# Inferring a Li⁺ wave function from the regularised $1/r^3$

**Lecturer:** Use atomic units, with $r$ the electron separation in Li⁺. The Araki–Sucher term of nonrelativistic QED contains

$$P(1/r^3)=\lim_{a\to0}\left[\frac{\theta(r-a)}{r^3}+4\pi\delta^3(\mathbf r)(\gamma+\ln a)\right],$$

where $\theta$ is the step function and $\gamma$ Euler's constant. Suppose a calculation yields

$$D=\langle\delta^3(\mathbf r)\rangle=0.580\pm0.005,\qquad Q=\langle P\rangle=−0.54\pm0.05.$$

These values are made for the exercise, with independent standard errors. Assume the singlet model

$$\psi=\frac{\zeta^3}{\pi\sqrt N}\,e^{-\zeta(r_1+r_2)}(1+cr),$$

with $r_1,r_2$ measured from a fixed nucleus and $N$ ensuring normalisation. Find $\zeta>0$ and $c\ge0$.

**Student:** But $1/r^3$ is positive. How can $Q$ be negative?

**Lecturer:** The contact term subtracts. Integration by parts gives the Fourier transform

$$\int e^{-i\mathbf q\cdot\mathbf r}P\,d^3r=4\pi\lim_{a\to0}\left[\frac{\sin qa}{qa}-\mathrm{Ci}(qa)+\gamma+\ln a\right]=4\pi(1-\ln q),$$

which takes both signs. The hydrogenic 1S density $Z^3e^{-2Zr}/\pi$ gives

$$4Z^3\lim_{a\to0}\,[E_1(2Za)+\gamma+\ln a]=-4Z^3\ln 2Z.$$

I used the small-argument forms of the cosine and exponential integrals, $\mathrm{Ci}(y)\simeq-E_1(y)\simeq\gamma+\ln y$.

**Student:** Both data are inverse volumes. Surely their ratio ignores the ion's size?

**Lecturer:** Rescale the normalised density of separations, $\rho(r)\to\lambda^3\rho(\lambda r)$. Substituting $r'=\lambda r$ moves the cutoff to $\lambda a$, while the contact term keeps $\ln a=\ln\lambda a-\ln\lambda$. Hence

$$D\to\lambda^3D,\qquad Q\to\lambda^3(Q-4\pi D\ln\lambda).$$

The ratio shifts, but this combination is invariant:

$$S=\frac{Q}{4\pi D}+\frac13\ln(64\pi D).$$

**Student:** What does the model predict for it?

**Lecturer:** Put $s=r_1+r_2$ and $t=r_1-r_2$. The volume element is $\pi^2r(s^2-t^2)\,ds\,dt\,dr$, with $|t|\le r\le s$. Integrating $\psi^2$ over $s$ and $t$ gives $4\pi r^2\rho$, where

$$\rho=D\,e^{-x}\left(1+x+\frac{x^2}{3}\right)(1+bx)^2,\qquad D=\frac{\zeta^3}{8\pi N},$$

$x=2\zeta r$ and $b=c/(2\zeta)$. Normalisation requires $N=1+35b/4+24b^2$.

In $Q/(4\pi D)$, the polynomial's constant term contributes $-\ln2\zeta$, as for hydrogen, and each higher power $x^k$ contributes its coefficient times $(k-1)!$:

$$\frac{Q}{4\pi D}=\frac43+\frac{16}{3}b+5b^2-\ln2\zeta.$$

Since $64\pi D=(2\zeta)^3/N$, the exponent drops out of $S$:

$$S=f(b)=\frac43+\frac{16}{3}b+5b^2-\frac13\ln N.$$

**Student:** That equation could have several roots.

**Lecturer:** Not for $b\ge0$, because

$$3Nf'=\frac{29}{4}+122b+\frac{1293}{2}b^2+720b^3>0.$$

As $f$ rises from $4/3$ without bound, each $S\ge4/3$ has one root. Our data give $S=1.512$ and $b=0.0600$. Then $\zeta=(8\pi ND)^{1/3}=2.864$ and $c=2\zeta b=0.343$.

**Student:** Unique doesn't mean well determined.

**Lecturer:** Differentiate, keeping first order in the errors:

$$dS=\frac{dQ}{4\pi D}+\left(\frac13-\frac{Q}{4\pi D}\right)\frac{dD}{D},\qquad db=\frac{dS}{f'},$$

$$\frac{d\zeta}{\zeta}=\frac13\left(\frac{dD}{D}+\frac{N'}{N}\,db\right),\qquad dc=2\zeta\,db+2b\,d\zeta.$$

Raise each datum by one standard error, then add the independent shifts in quadrature:

| Source | $dS$ | $d\zeta$ | $dc$ |
|---|---|---|---|
| $D$ | 0.0035 | 0.0151 | 0.0075 |
| $Q$ | 0.0069 | 0.0134 | 0.0127 |
| Combined, $\sigma$ | 0.0077 | 0.0202 | 0.0148 |

Summing over both sources, the correlation coefficient is $\sum d\zeta\,dc/(\sigma_\zeta\sigma_c)=0.95$.

**Student:** Couldn't a different $\zeta$ then rescue $c=0$?

**Lecturer:** No: $c=0$ requires $S=4/3$ whatever $\zeta$ is, and the data lie 23 standard errors above that. The model's parameters are

$$\zeta=2.864\pm0.020,\qquad c=0.343\pm0.015.$$

The plot below shows, for each $c$, the exponent $\zeta$ that reproduces $D=0.580$ alone and the one that reproduces $Q=-0.54$ alone. At $c=0$ the two data demand different exponents, and they agree only where the curves cross, at $c=0.343$ and $\zeta=2.864$. Both curves rise, so an error in either datum slides the crossing along the other curve and moves $\zeta$ and $c$ in the same direction, which is why their errors are positively correlated.

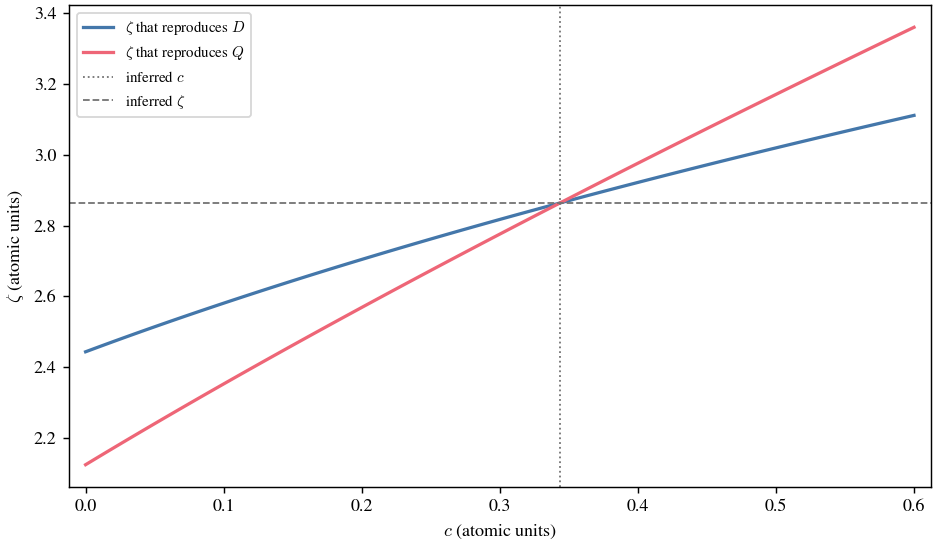

